# How much phase noise a locked oscillator keeps

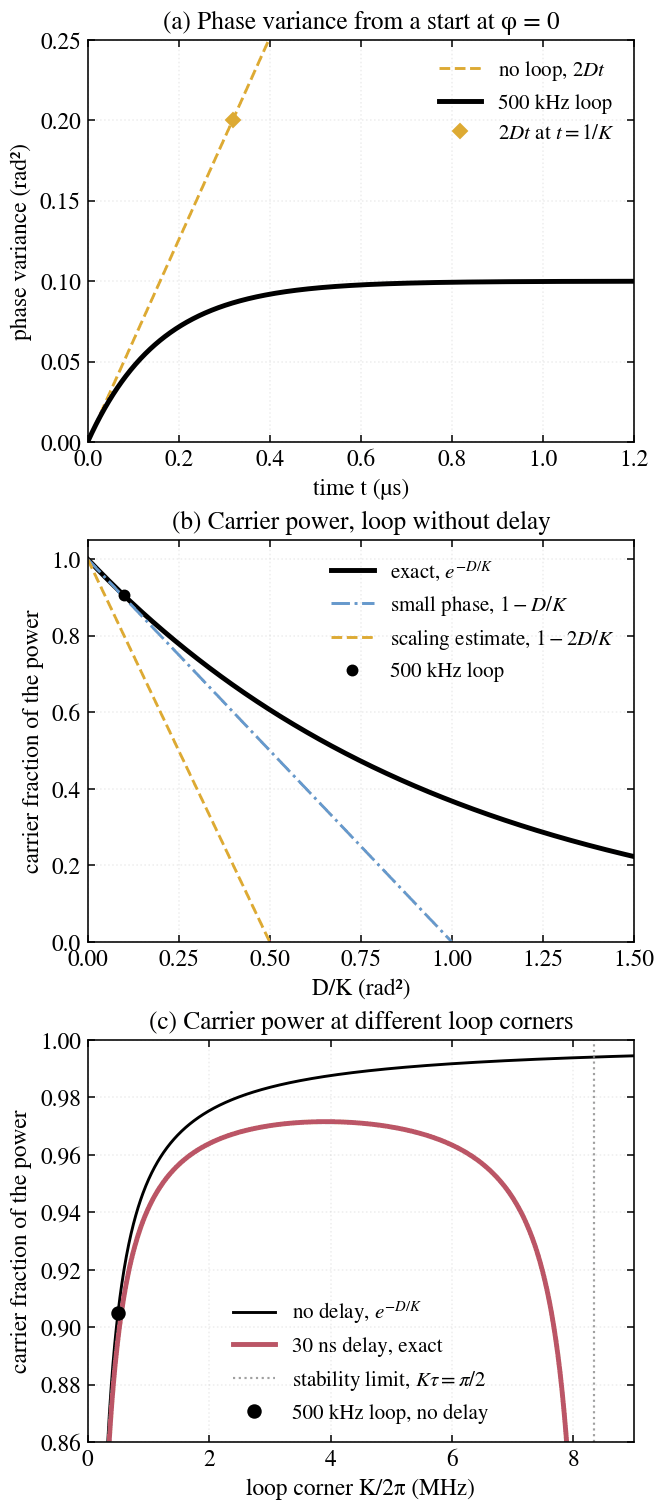

The plots are out. The model is a 300 MHz magnetic oscillator whose phase is jostled by white noise, while a loop steers it towards a noiseless reference. φ is the phase error. Left alone, its variance grows as $2Dt$. The loop pulls φ back at a rate $K\varphi$, with $K/2\pi = 500$ kHz in panel (a).

**Panel (a): the loop forgets.** The black curve leaves zero along the dashed line, then bends away and levels off. New kicks keep coming, but old ones fade.

How long is a kick remembered? The phase error decays as $e^{-Kt}$, so I had marked free diffusion at $t = 1/K$ with the yellow diamond. It sits at twice the height of the plateau. Why exactly two?

Idea: variance is made of squares. A kick of age $u$ survives with amplitude $e^{-Ku}$, so its share of the variance fades as $e^{-2Ku}$. The memory that counts is then $1/(2K)$.

Quick sum: $K = 2\pi \times 0.5 = 3.14$ per µs, so $1/(2K) = 0.16$ µs. I lay a ruler along the plateau, follow it left to the dashed line, and drop to the time axis. It lands there. So the stationary variance is $2D \times 1/(2K) = D/K$.

**Panel (b): what that variance costs.** The carrier is the power left in the sharp line at the reference frequency. The rest isn't lost; it spreads into a pedestal around the line. For a Gaussian phase, averaging the field gives an amplitude $e^{-D/2K}$, and squaring that gives the black curve.

At the dot, the blue straight line is as good as the exact curve. Further right they part, and at $D/K = 1$ the blue line says the carrier is gone. The black curve says that more than a third of the power is still there.

Does that make sense? A variance of 1 rad² means an rms error of 1 rad, or 57°. The field points backwards only when the error exceeds 90°, which is 1.57 standard deviations. A Gaussian stays inside that about 88% of the time. Most of the field still adds up forwards, so a sharp line has to survive.

**Panel (c): the loop reacts late.** So far the recipe is simple: raise $K$, and the carrier grows. The thin black curve does just that. The red one, with a delay $\tau = 30$ ns, climbs, turns over and falls.

First, why can't it keep up? A kick from the last 30 ns can't have been corrected yet, whatever the gain. From the dashed line in (a), the variance grows by 0.25 rad² in 0.4 µs, or 0.63 rad² per µs. In 0.03 µs that makes

$$0.63 \times 0.03 \approx 0.019\ \text{rad}^2.$$

No setting of $K$ can get below this, so the carrier can't exceed $e^{-0.019} \approx 0.98$. I pencil a horizontal line at 0.98. The black curve crosses it between 2 and 3 MHz; the red curve never reaches it.

That gives a ceiling, but not the fall. For the fall, the loop must be adding something of its own. A late correction answers an error that has already changed, so a strong loop pushes past zero and then has to push back.

Test this at the dotted line, where $K/2\pi = 8.33$ MHz. Try a swing $\varphi = \cos Kt$. Its period is $1/(8.33\ \text{MHz}) = 120$ ns, so the delay is a quarter of a period. A cosine seen a quarter period late is a sine, and the loop therefore applies $-K\sin Kt$. That is precisely the rate of change of $\cos Kt$. The swing keeps itself going without any noise, and with noise feeding it the variance has no limit. The red curve is already plunging well before that line.

So the best gain is a compromise between kicks that linger and corrections that overshoot. I can read its place off the top of the red curve, but I won't set a real device by it: here the frequency obeys the correction at once. If the correction has to work through the oscillation amplitude, the extra lag moves the best corner well to the left.